\section*{Wagon-wheel undercut: what if the etch rate changes with the spoke edge's direction?}

\textbf{Question.} I have masked spokes of full angle $\varepsilon=0.5^\circ$ on (110) silicon in TMAH. If the two sides are undercut at lateral rates $u_1$ and $u_2$, the mask loses its silicon support out to a radius
\begin{equation}
R\simeq\frac{(u_1+u_2)\,t}{\varepsilon}
\end{equation}
after time $t$, with $\varepsilon$ in radians. For a spoke centred on the trace of a vertical $\{111\}$ plane I set $u_1=u_2=u_0$, the rate of that plane, and get $u_0$ from $R$. But neither edge is parallel to the plane. Does a quarter of a degree matter?

\bigskip
\textbf{Answer.} It can, because the small change in rate is amplified by the same factor as the undercut itself. The shift in $R$ does not vanish as the spoke gets narrower.

\textbf{Where the assumption enters.} Put the origin at the mask apex, $x$ along the spoke axis into the wedge, $y$ across it, and $\theta=\varepsilon/2$. The mask edges are $y=\pm x\tan\theta$. Take both side walls as vertical, so that the lateral rate, measured perpendicular to the mask edge, is also the normal rate. Let the walls stay straight until they meet, with no other facet at the tip. After time $t$ they are
\begin{equation}
x\sin\theta-y\cos\theta=u_1t,\qquad x\sin\theta+y\cos\theta=u_2t .
\end{equation}
Adding the two gives the position of the silicon tip along the axis,
\begin{equation}
X=\frac{(u_1+u_2)\,t}{2\sin(\varepsilon/2)},
\end{equation}
which becomes your formula for small $\varepsilon$. Up to here $u_1$ and $u_2$ are the rates of the actual, tilted walls. The assumption comes in when you replace both by $u_0$.

\textbf{Rate of a tilted wall.} Model each wall as a staircase: terraces parallel to the $\{111\}$ plane, joined by steps. The terraces recede at $u_0$ along their normal. The steps run along $+x$, away from the apex, at speed $v_1$ on the upper wall and $v_2$ on the lower one, whatever their spacing. Averaged over many steps, the upper wall is
\begin{equation}
y=(x-v_1t)\tan\theta-u_0t .
\end{equation}
It has dropped by $(u_0+v_1\tan\theta)t$ in the $y$ direction. Multiplying by $\cos\theta$ gives the displacement along the wall normal, and the lower wall follows in the same way:
\begin{equation}
u_i=u_0\cos\theta+v_i\sin\theta,\qquad i=1,2 .
\end{equation}

\textbf{The correction.} Insert these rates into $X$ and write $\bar v=(v_1+v_2)/2$:
\begin{equation}
X=u_0t\cot\frac{\varepsilon}{2}+\bar v\,t
=\frac{2u_0t}{\varepsilon}+\bar v\,t-\frac{u_0t\,\varepsilon}{6}+\dots
\end{equation}
The first correction is $\bar v t$, and it does not contain $\varepsilon$. The tilt adds a rate proportional to $\varepsilon$, the geometry multiplies it by a factor proportional to $1/\varepsilon$, and the two cancel. Relative to the leading term the correction is
\begin{equation}
\frac{\bar v\,t}{2u_0t/\varepsilon}=\frac{\bar v\,\varepsilon}{2u_0},
\end{equation}
so what counts is the tilt multiplied by the ratio of step speed to terrace rate.

The staircase also has to last. The tip advances at $u_0\cot\theta+\bar v$, and it outruns the steps on both walls if $u_0\cot\theta>|v_1-v_2|/2$. Then the steps present at the start suffice, and none has to be created at the tip.

\textbf{Size for your spokes.} The rates here are assumed model values, not data for TMAH: $u_0=0.3$ nm/s, $v_1=8$ nm/s and $v_2=12$ nm/s. They satisfy the condition above. For $t=3600$ s:

\begin{center}
\begin{tabular}{lr}
Contribution to $X$ & Value \\ \hline
$2u_0t/\varepsilon$ & 248 $\mu$m \\
$\bar v t$ & 36 $\mu$m \\
$-u_0t\,\varepsilon/6$ & $-$1.57 nm \\
\end{tabular}
\end{center}

The step term is 14.5 percent of the leading term. If you read the rate as $\varepsilon X/(2t)$, you get 0.344 nm/s instead of the 0.3 nm/s that went in. In this model the quarter degree matters far more than the small-angle approximation.

\textbf{How to remove it.} Add a second spoke of full angle $2\varepsilon$ with its axis in the same direction, and etch it for the same time. Both tips contain the same $\bar v t$, so it drops out of the difference. Since $\cot(\varepsilon/2)-\cot\varepsilon=1/\sin\varepsilon$,
\begin{equation}
u_0=\frac{\sin\varepsilon}{t}\,\bigl[X(\varepsilon)-X(2\varepsilon)\bigr].
\end{equation}
With the model values the tips lie at 284 $\mu$m and 160 $\mu$m, and the difference returns $u_0=0.300$ nm/s. The remainder gives the mean step speed, $\bar v=X(\varepsilon)/t-u_0\cot(\varepsilon/2)$.

The plot below shows the tip position against $2/\varepsilon$, with and without the step term, for $u_0=0.3$ nm/s, $\bar v=10$ nm/s and $t=3600$ s; the vertical lines mark the two spokes. The steps shift the line upwards by the same 36 $\mu$m at both spokes and leave its slope, $u_0t$, practically unchanged.

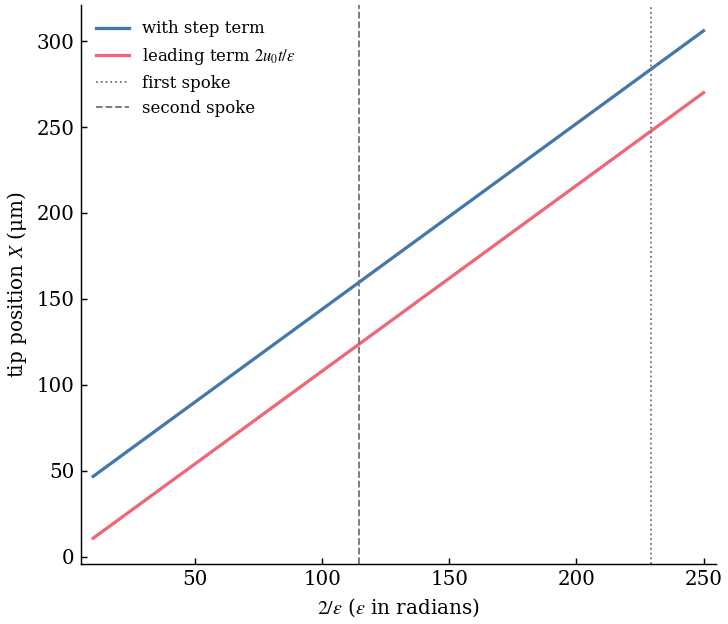

